# Which loss belongs to the ring?

A small ring beside a straight waveguide takes light out of it at resonance. Two things damp the circulating light: loss along the ring, and coupling back into the waveguide. From one resonance dip we have a width and a depth, and we want to know which damping is the stronger. The curves are calculated for a ring with values close to those of silicon waveguides, assuming a lossless coupler and linear absorption.

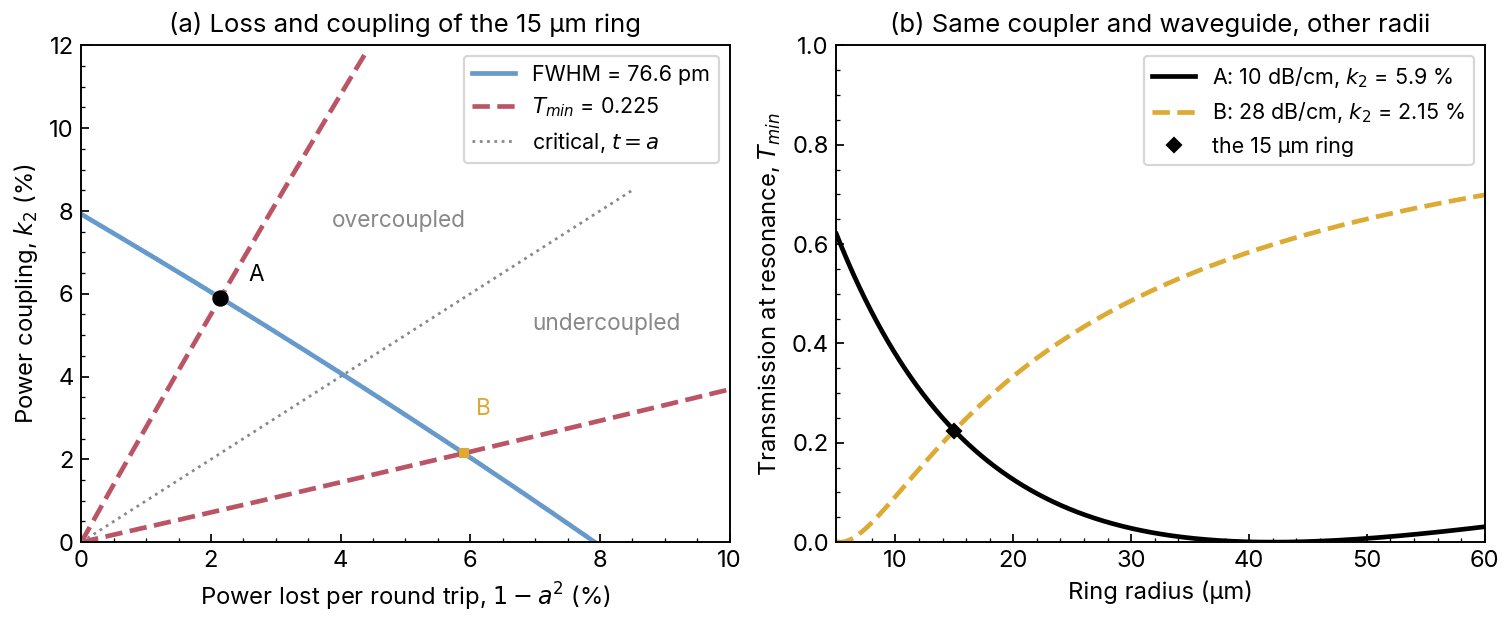

Start on the left. Every point on the blue line gives the same width, and every point on the red dashed lines gives the same depth. They meet twice, at A and at B. Compare the coordinates of the two points: the loss of one is the coupling of the other. Measuring this dip more carefully will sharpen both points, but it won't choose between them.

So we build a second ring. Keep the coupler and the waveguide, and make the path longer. On this panel the coupling stays fixed while the loss grows, so each point slides horizontally to the right. Follow A: it moves towards the dotted line, where loss equals coupling and the transmission at resonance drops to zero. Follow B: it moves away from that line.

We can even say when A arrives. It starts at a loss of about 2.1% and has to reach 5.9%, a factor of 2.8. For small losses, loss grows nearly in proportion to length, so the radius should be about $2.8 \times 15 \approx 42$ µm. Now go to the right panel and see where the black curve touches the axis.

We needn't go that far. Put your finger on 30 µm and read both curves upwards. The distance between them is about twice the transmission at the black diamond, so a modest detector will do. Going smaller would separate the curves too, but tight bends add loss of their own, which these curves leave out.

Here is the plan:

1. Make the 15 µm ring and a partner with twice the circumference, on the same chip.
2. Record both dips, each divided by the transmission far from resonance.
3. If the longer ring transmits less at resonance, choose A. If it transmits more, choose B.

One design detail decides whether this works. The depth depends almost entirely on the *ratio* of coupling to loss. A larger circle also curves away from the waveguide more gently, which can strengthen the coupling. Suppose A is true and the coupling doubles along with the loss: the depth hardly changes, and we learn nothing. If the coupling more than doubles, the dip gets shallower and we would choose B, wrongly.

So don't simply scale the circle. Leave the arc near the waveguide exactly as it is, and add the extra length on the far side, with gentle bends.

Time and hardware: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
